# Testing a memory oxide for an inversion centre by three-beam X-ray diffraction

## Problem

A thick model crystal of a memory oxide diffracts on a weak reflection $\mathbf h$ normal to its surface. Rotating it about $\mathbf h$ sweeps a second reflection $\mathbf g$ through the Ewald sphere, so a detour via $\mathbf g$ and $\mathbf h-\mathbf g$ interferes with the direct wave. Both diffracted beams leave through the entrance face.

The readings below, made for this exercise, give the $\mathbf h$ intensity relative to its two-beam value $I_2$, with independent standard errors $\sigma=$ 0.005. The coordinate $x$ is the azimuth from the three-beam position, in half-widths at half maximum of the $\mathbf g$ reflection, positive with $\mathbf g$ inside the sphere.

| $x$ | −3 | −2 | −1 | 0 | 1 | 2 | 3 |
|---|---|---|---|---|---|---|---|
| $I/I_2$ | 0.945 | 0.904 | 0.843 | 0.815 | 0.983 | 1.014 | 1.026 |

With structure factors $F=|F|e^{i\varphi}$, find the triplet phase

$$\delta_3=\varphi(\mathbf g)+\varphi(\mathbf h-\mathbf g)-\varphi(\mathbf h).$$

Can the crystal be centrosymmetric?

## Model

Assume scalar waves $De^{i\omega t-2\pi i\mathbf K\cdot\mathbf r}$, a real electron density and uniform absorption. The susceptibility is

$$\chi=\chi_0-\Gamma\sum_{\mathbf m\ne0}F(\mathbf m)e^{-2\pi i\mathbf m\cdot\mathbf r},\qquad \Gamma=\frac{r_e\lambda^2}{\pi V},$$

with classical electron radius $r_e$, wavelength $\lambda=1/k$ and cell volume $V$. For $\mathbf K_0^2=k^2(1+\chi_0)$, the Helmholtz equation gives

$$D_{\mathbf m}=\Gamma R_{\mathbf m}\sum_{\mathbf m'\ne\mathbf m}F(\mathbf m-\mathbf m')D_{\mathbf m'},\qquad R_{\mathbf m}=\frac{k^2}{\mathbf K_0^2-(\mathbf K_0+\mathbf m)^2}.$$

Keep three beams and truncate the iteration at second order (Bethe approximation):

$$D_{\mathbf h}=\Gamma R_{\mathbf h}\left[F(\mathbf h)+\Gamma R_{\mathbf g}F(\mathbf g)F(\mathbf h-\mathbf g)\right]D_0.$$

The rotation leaves $R_{\mathbf h}$ fixed. Absorption makes $\operatorname{Im}\mathbf K_0=-\kappa\mathbf n$, with $\kappa>0$ and inward normal $\mathbf n$. Taking $\operatorname{Re}(1/R_{\mathbf g})$ linear in azimuth,

$$1/R_{\mathbf g}=\eta(x-i),\qquad \eta=-2\kappa\,\mathbf n\cdot\mathbf g/k^2>0.$$

The phase of $R_{\mathbf g}$ thus sweeps from $0$ inside the sphere to $\pi$ outside. Define the detour strength $a=\Gamma|F(\mathbf g)F(\mathbf h-\mathbf g)/F(\mathbf h)|/\eta$, assumed below 1. Then

$$y=\frac I{I_2}-1=\left|1+\frac{ae^{i\delta_3}}{x-i}\right|^2-1=Ap+Bq,$$

$$p=\frac{x}{1+x^2},\quad q=\frac1{1+x^2},\quad A=2a\cos\delta_3,\quad B=a^2-2a\sin\delta_3.$$

The wing asymmetry carries the cosine; the centre carries the sine.

## Inversion

On this grid $\sum pq=0$, $\sum p^2=1$ and $\sum q^2=8/5$. Least squares therefore gives uncorrelated estimates:

- $A=\sum py=$ 0.1383, with $\sigma_A=\sigma$;
- $B=\frac58\sum qy=$ -0.1821, with $\sigma_B=\sigma\sqrt{5/8}$.

The residual sum of squares is 4.6 $\sigma^2$ for five degrees of freedom.

Write $u+iv=ae^{i\delta_3}$, so that $B=u^2+v^2-2v$ and

$$u=A/2,\qquad v=1-\sqrt{1+B-u^2}.$$

The other root violates $a<1$. The data give $u=$ 0.0692 and $v=$ 0.0982, hence $a=$ 0.120 and $\delta_3=$ 54.9°.

## Error propagation

Differentiating, with $d\delta_3=(u\,dv-v\,du)/a^2$, yields

$$dv=\frac{u\,dA-dB}{2(1-v)},\qquad d\delta_3=\frac{(a^2-v)\,dA-u\,dB}{2a^2(1-v)}.$$

Adding the $A$ and $B$ contributions in quadrature gives $\sigma_v=$ 0.0022 and a phase error of 1.1°.

If each reading was actually taken at $x+\epsilon$, then to first order, with primes denoting $x$ derivatives,

$$dA=\epsilon B\sum pq',\qquad dB=\tfrac58\epsilon A\sum qp'.$$

An assumed offset $\epsilon=$ 0.1 shifts $v$ by −0.0040 and the phase by -3.5°, exceeding the statistical phase error in magnitude.

## Verdict

An origin shift leaves $\delta_3$ unchanged because $\mathbf g+(\mathbf h-\mathbf g)-\mathbf h=0$. An inversion centre taken as origin makes every $F$ real, so centrosymmetry requires $\delta_3=0$ or $\pi$, that is, $v=0$. The fitted $v$ lies 45 standard errors from zero, a gap the assumed offset cannot close. Within the model, the crystal has no inversion centre.

Could a centrosymmetric profile pass through these readings? The plot shows them against $x$, together with the fit ($a=$ 0.120, $\delta_3=$ 54.9°) and the profile for $v=0$ with the same $u=$ 0.0692, and hence the same wing asymmetry. At $x=0$ every centrosymmetric profile has $I/I_2=1+a^2$, above the two-beam value, whereas the reading there drops to 0.815, in a dip that the fit reproduces.

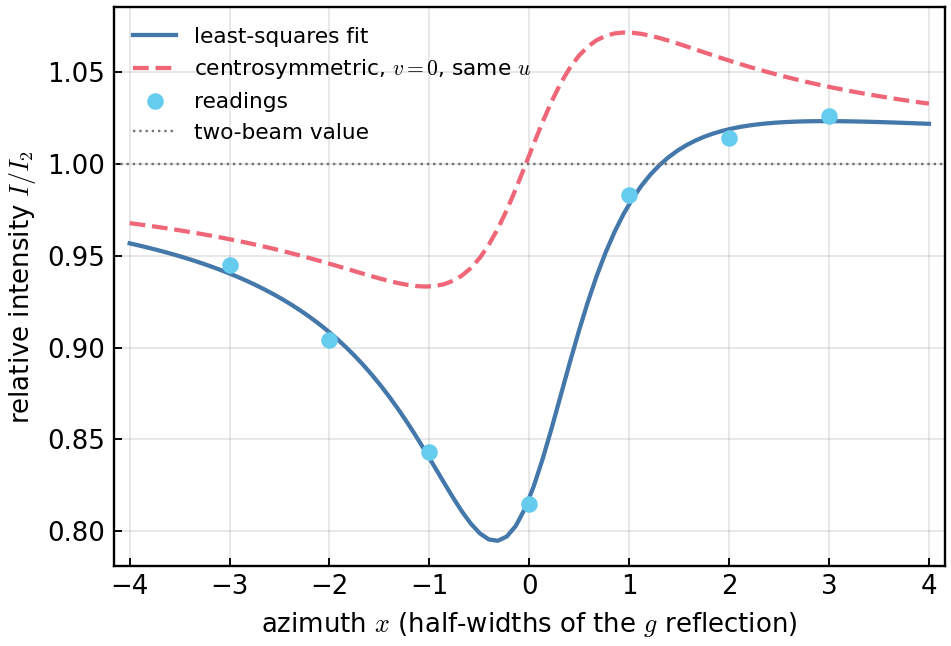

